Flatband voltage on a slanted-etch oxide: what moves when one thing changes?

THE QUESTION

An oxide is grown on one silicon wafer and etched back at a slant, so that its thickness d runs from 20 nm to 100 nm. The thick end is left as grown. The oxide holds a uniform positive bulk charge of 10¹⁶ elementary charges per cm³, and a sheet of fixed charge lies at the Si-SiO₂ interface. Gates placed along the slant give the flatband voltage V_FB as a function of d.

Now change one thing: the bulk charge, the interface charge, the substrate doping, the place of the charge, or the way the thickness is read. In which direction does V_FB move, by how much, and which of the extracted quantities takes up the change? For each case below, make the prediction from the reasoning first and then compare it with the calculation.

MODEL AND CONVENTIONS

- V_FB is the gate voltage relative to the silicon at which the silicon bands are flat.
- φms is the work function of the gate minus that of the silicon, divided by the elementary charge q. It is a voltage.
- Qf is the interface fixed charge per area and ρ the bulk charge per volume, both with their signs.
- ε is the permittivity of the oxide, the same everywhere in it.
- x is the distance from the gate and z = d − x the distance from the silicon.
- Each gate is treated as a planar capacitor. Interface traps carry no net charge at flatband.
- The etch removes oxide from the top and leaves Qf and the charge in the remaining oxide as they were. All spots therefore share one Qf and one φms.

The model parameters are an assumed Qf/q = 8 × 10¹⁰ cm⁻², an assumed relative permittivity of 3.9 and an assumed φms = −0.9 V. The voltages below are results of this model.

THE RESULT BEHIND ALL PREDICTIONS

At flatband the field in the silicon is zero. Take the field E as positive when it points from the gate to the silicon. Gauss's law across the interface sheet and the oxide between x and the silicon gives

  ε E(x) = −Qf − (bulk charge per area between x and d).

For uniform ρ the last bracket is ρ(d − x). The voltage across the oxide, gate minus silicon, is the integral of E from x = 0 to x = d. Adding φms gives

  V_FB(d) = φms − Qf d/ε − ρ d²/(2ε).   (1)

The product ρd²/2 is the mean distance of the bulk charge from the gate, d/2, multiplied by its amount per area, ρd.

If the bulk density depends on the distance z from the silicon, the same integration gives

  V_FB(d) = φms − Qf d/ε − (1/ε) ∫₀ᵈ (d − z) ρ(z) dz.   (2)

Two derivatives of (2) tell us how to read the curve:

  slope at d = −[Qf + ∫₀ᵈ ρ(z) dz]/ε
  second derivative at d = −ρ(d)/ε

The slope counts all the charge left between gate and silicon. The second derivative gives the density at the depth where the etch stopped. For uniform ρ, the slope extrapolated to d = 0 gives Qf, the curvature gives ρ, and the intercept gives φms.

Three spots suffice for the extraction. For thicknesses d₁, d₂ = d₁ + g and d₃ = d₁ + 2g with flatband voltages V₁, V₂ and V₃,

  ρ = −ε (V₁ − 2V₂ + V₃)/g²
  Qf = −ε (V₂ − V₁)/g − ρ (d₁ + d₂)/2
  φms = V₁ + Qf d₁/ε + ρ d₁²/(2ε)

The unchanged wafer gives:

d (nm) | interface term (mV) | bulk term (mV) | V_FB (V)
20 | −74.2 | −9.28 | -0.984
60 | −223 | −83.5 | -1.206
100 | −371 | −232 | -1.503

In the changes that follow, ΔV means the new V_FB minus the V_FB of this table at the same true thickness. Each change starts again from the unchanged wafer.

CHANGE 1: THE BULK CHARGE DENSITY IS DOUBLED

Reasoning. Positive charge in the oxide has to be balanced at flatband by negative charge on the gate, since the silicon carries none. More positive charge therefore makes V_FB more negative. A thicker spot holds more of the added charge, in proportion to d, and that charge lies farther from the gate on average, again in proportion to d. The shift must grow as d².

Calculation. The density increases by ρ, so

  ΔV = −ρ d²/(2ε).

This is −9.28 mV at 20 nm and −232 mV at 100 nm. The ratio of the two shifts is 25, the square of the thickness ratio.

What takes up the change: the curvature doubles. The intercept and the slope at d = 0 stay where they were.

CHANGE 2: THE INTERFACE CHARGE RISES BY HALF

Reasoning. The sign is the same as before, because the added charge is positive. Its amount is now the same at every spot, and its distance from the gate is d. One factor of d remains, so the shift is linear in thickness.

Calculation. The added charge is Qf/2, and

  ΔV = −Qf d/(2ε).

This is −37.1 mV at 20 nm and −186 mV at 100 nm.

Compare this with change 1. At the thin end the interface change has the larger effect; at the thick end the bulk change has it. The two shifts are equal where Qf d/2 = ρ d²/2, that is at

  d = Qf/ρ = 80 nm.

A single gate at this thickness gives the same reading for both changes. The dependence on d separates them.

What takes up the change: the slope changes by −Qf/(2ε) at every thickness. Curvature and intercept stay.

CHANGE 3: THE BULK CHARGE KEEPS ITS SIZE BUT BECOMES NEGATIVE

Reasoning. The bulk term changes sign, so V_FB moves up everywhere, by twice the size of the old bulk term. The shape changes too. Near d = 0 the positive interface charge sets the slope, and V_FB falls with thickness. Each added layer of oxide brings negative charge. Once the bulk charge cancels Qf, the slope is zero; beyond that thickness V_FB rises. The curve must have a minimum.

Calculation. With |ρ| as the size of the density,

  ΔV = +|ρ| d²/ε,

which is 18.6 mV at 20 nm and 464 mV at 100 nm. The slope vanishes at

  d* = Qf/|ρ| = 80 nm,

where V_FB lies Qf²/(2|ρ|ε) = 148 mV below φms.

The curve is a parabola, symmetric about d*. Two spots whose thicknesses add up to 2d* therefore have equal flatband voltages. The spots at 60 nm and 100 nm are such a pair: both read -1.039 V. A line through these two points is level, although both kinds of charge are present. Equal readings at two thicknesses do not prove a charge-free oxide.

What takes up the change: the curvature reverses its sign. The slope at d = 0 and the intercept stay.

CHANGE 4: THE SUBSTRATE HAS MORE ACCEPTORS

Let the substrate be p-type, and compare it with a second wafer whose acceptor density is higher by a factor of 10. The oxide charges and the gate are the same. The temperature is 300 K, the acceptors are fully ionized, the holes are nondegenerate, and the band edges keep their positions relative to the vacuum level.

Reasoning. More holes mean a Fermi level closer to the valence band, hence a larger silicon work function. The gate work function is unchanged, so φms falls. No charge in the oxide is involved, so the thickness cannot matter: the whole curve moves down without changing shape.

Calculation. The hole density is proportional to exp[−(E_F − E_v)/(k_B T)], where E_F is the Fermi level and E_v the valence band edge. An increase by a factor m lowers E_F by k_B T ln m. Therefore

  ΔV = −(k_B T/q) ln m = −59.5 mV

at every thickness.

What takes up the change: the intercept. The extracted Qf and ρ stay.

CHANGE 5: THE SAME BULK CHARGE IS MOVED TOWARDS THE SILICON

The bulk charge of the full 100 nm film is kept in total, but it is now spread uniformly over the w = 10 nm next to the silicon. The rest of the oxide is free of charge.

Reasoning. Charge far from the gate has a longer lever arm, so V_FB of the full film becomes more negative. On etched spots a second effect has the same sign: the etch used to remove part of the bulk charge, and now it removes none, because all spots are thicker than w. Since every gate sees the same charge, the slope is constant and the curvature disappears from the measured range.

Calculation. Let D be the full thickness and Qb = ρD the total bulk charge per area, with ρ the old density. The centre of the charged layer lies d − w/2 from the gate, so for d ≥ w

  V_FB = φms − Qf d/ε − Qb (d − w/2)/ε
       = [φms + Qb w/(2ε)] − (Qf + Qb) d/ε.

Subtracting (1) gives

  ΔV = −(ρ/ε) [D d − D w/2 − d²/2].

This is −60.3 mV at 20 nm and −209 mV at 100 nm.

What takes up the change: the measured points now lie on a straight line. Its slope corresponds to an apparent interface charge of 1.80 × 10¹¹ cm⁻², the sum of Qf/q and Qb/q. Its intercept is 23.2 mV above φms. The extraction for uniform charge returns ρ = 0, although the bulk charge is all still there. Equation (2) explains this: the second derivative reports the density at depths where the etch stopped, and no spot was etched into the charged layer.

CHANGE 6: THE THICKNESS GAUGE READS TOO HIGH

The wafer is the unchanged one, but every thickness is recorded δ = 2 nm too large. The flatband voltages themselves do not move. What changes is the extraction.

Reasoning. Plotted against the recorded thickness, the curve slides to the right by δ. Sliding a parabola does not alter its curvature, so ρ is safe. The curve falls with thickness, so after the slide it meets the axis of zero recorded thickness at a higher voltage: the apparent φms is too high. The curve also becomes steeper with thickness, so after the slide its slope at zero recorded thickness is smaller in size: the apparent Qf is too low.

Calculation. Write y for the recorded thickness and put d = y − δ into (1):

  V_FB = [φms + Qf δ/ε − ρ δ²/(2ε)] − (Qf − ρδ) y/ε − ρ y²/(2ε).

The apparent interface charge is Qf/q − ρδ/q = 7.80 × 10¹⁰ cm⁻², and the apparent φms is too high by 7.33 mV.

What takes up the change: Qf and φms. The extracted ρ is correct.

CHANGE 7: A STRAIGHT LINE REPLACES THE PARABOLA

Again the wafer is unchanged. This time someone measures two spots, d₁ and d₂, draws a line through them, and reads Qf from its slope and φms from its intercept.

Reasoning. With positive ρ the curve bends downwards. The line between two of its points is steeper than the curve at d = 0, so the apparent Qf is too high. Continued to d = 0, the line runs above the curve, so the apparent φms is too high as well. Bringing d₂ closer to d₁ from above should reduce both errors, because less bulk charge is then included.

Calculation. From (1),

  apparent Qf = Qf + ρ (d₁ + d₂)/2
  apparent φms = φms + ρ d₁ d₂/(2ε).

For spots at 20 nm and 100 nm the apparent charge is 1.40 × 10¹¹ cm⁻², and the intercept is too high by 46.4 mV. With the thicker spot at 60 nm instead, the values are 1.20 × 10¹¹ cm⁻² and 27.8 mV. Both errors shrink, but neither vanishes. A third spot supplies the curvature and removes them within the uniform-charge model.

SUMMARY

Changes of the wafer:

change | ΔV at 20 nm (mV) | ΔV at 100 nm (mV) | dependence on d
1, bulk density doubled | −9.28 | −232 | d²
2, interface charge up by half | −37.1 | −186 | d
3, bulk charge made negative | 18.6 | 464 | d²
4, more acceptors | −59.5 | −59.5 | constant
5, bulk charge moved to the silicon | −60.3 | −209 | bracket in change 5

Changes of the evaluation:

change | apparent Qf/q (cm⁻²) | error of φms (mV)
none | 8 × 10¹⁰ | 0
6, gauge reads too high | 7.80 × 10¹⁰ | 7.33
7, line through the thinnest and thickest spots | 1.40 × 10¹¹ | 46.4

To predict the shift when charge of one sign is added in the oxide or at its interface with the silicon and all else stays the same, ask two questions. How does the amount of added charge depend on d? How does its mean distance from the gate depend on d? The product of the two answers, divided by ε and taken with a minus sign, is the shift.

Only the curve for the bulk charge made negative rises with thickness; the one for more acceptors is level, and the other three fall, with those of changes 1 and 2 crossing at d = 80 nm. Plotted is ΔV against the true thickness for the five changes of the wafer, each starting from a bulk density of 10¹⁶ cm⁻³ and Qf/q = 8 × 10¹⁰ cm⁻², with a relative permittivity of 3.9. Change 4 is drawn for 10 times the acceptor density at 300 K, and change 5 for a charged layer of w = 10 nm.

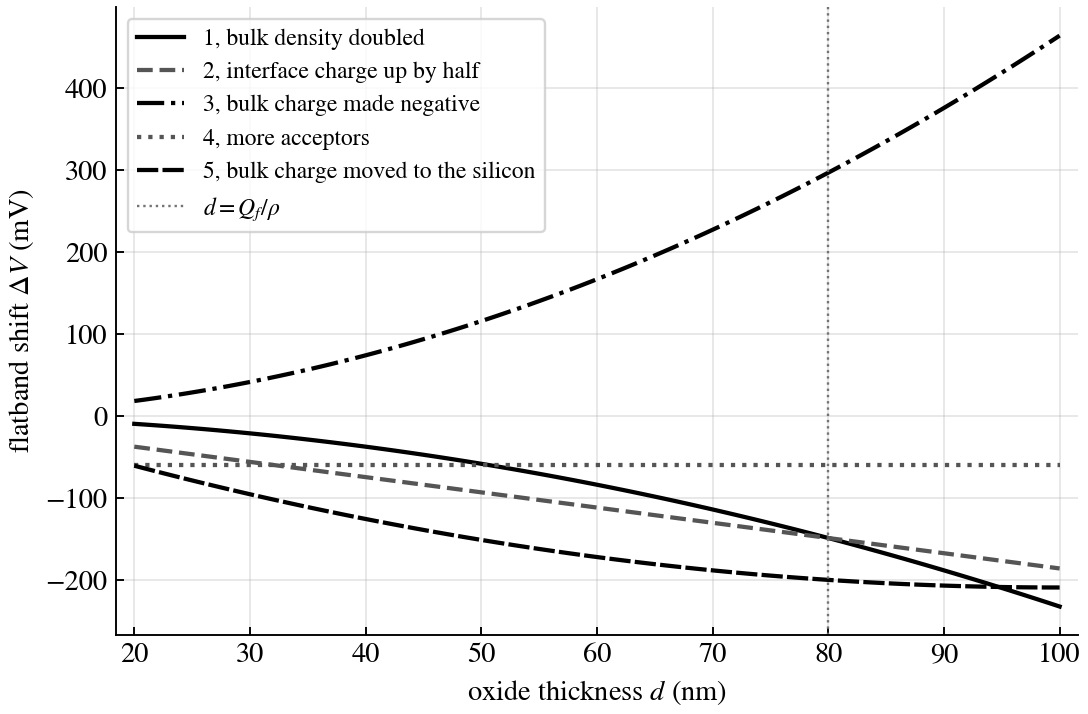

